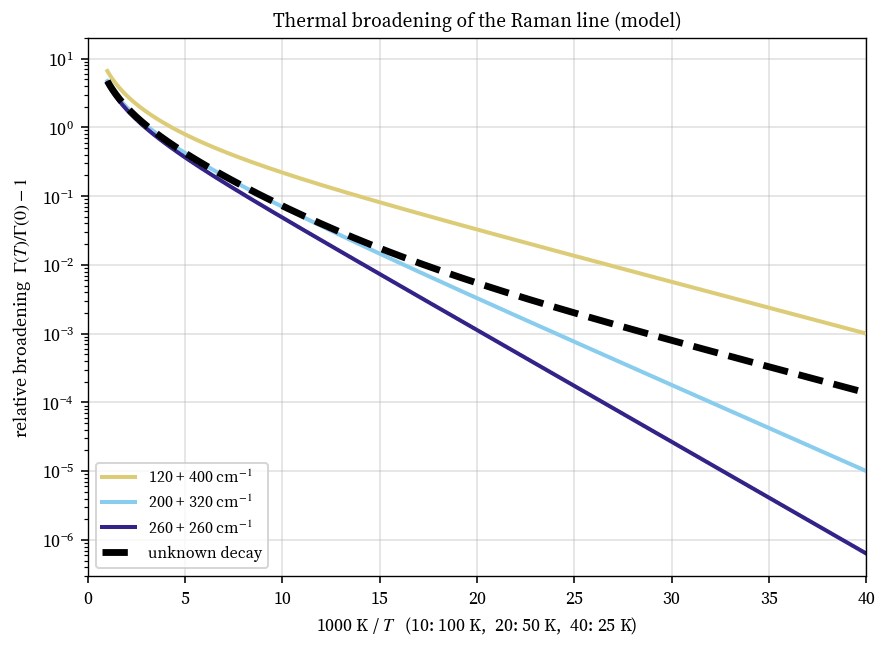

**Figure 1.** Relative thermal broadening of the silicon Raman line in a model where the optical phonon (520 cm⁻¹) decays into two phonons of lower frequency. Γ(T) is the full width at half maximum; temperature falls from left to right. Solid curves: single decay channels, labelled by the frequencies of the two final phonons. Dashed curve: synthetic test case of undisclosed composition. The splits are illustrative, not silicon's calculated channels; frequencies and couplings are independent of temperature.

The cold tail of the dashed curve in Fig. 1 reveals both the softest phonon involved in the decay and its share of the linewidth. Each channel broadens the line by the sum of the thermal occupations of its two final phonons, weighted by the channel's share of the zero-temperature width. At low temperature the softest phonon, of wavenumber $\nu$, dominates, and the broadening falls as $e^{-hc\nu/kT}$, with $hc/k = 1.439$ K cm. The slope therefore gives $\nu$. Between 30 and 40 on the horizontal axis, the dashed curve drops from about $8\times10^{-4}$ to $1.4\times10^{-4}$, so that

$$\nu \approx \frac{\ln(8/1.4)}{1.439\times 0.010}\ \mathrm{cm^{-1}} \approx 120\ \mathrm{cm^{-1}}.$$

Energy conservation fixes its partner at 400 cm⁻¹. One of the solid curves has this same slope, but the dashed curve runs below it at a nearly constant distance. On a logarithmic axis that distance is a factor: the ratio of the two heights at the right-hand edge is the weight of the soft channel, $w \approx 0.14$.

The rest of the decay shows itself at higher temperature. At 100 K (10 on the axis) the dashed curve stands near 0.07 and the yellow one near 0.22. Removing the soft channel's part and dividing by the remaining weight leaves $(0.07 - 0.14\times0.22)/0.86 \approx 0.045$. Of the solid curves, only the dark blue one passes close to this height at that position, which assigns the remainder to the symmetric split if a single drawn channel supplies it. The test curve was indeed generated from these two channels, with $w = 0.137$.

The warm side alone would have suggested a different composition. From the left edge to about 14 on the axis, the dashed curve nearly coincides with the light blue one, a single channel that contains neither of the two splits just found. The two part visibly between 15 and 20, where the broadening is still about 0.3–2% of the linewidth. Their total widths differ most near 70 K, by about 0.3%, so widths accurate to about 0.1%, $\Gamma(0)$ included, would rule out the light blue channel. Reading $\nu$ and $w$ from the tail asks for more: beyond 30 the broadening itself is below a thousandth of the linewidth, and both $\Gamma(0)$ and the changes in width must be known to better than one part in ten thousand.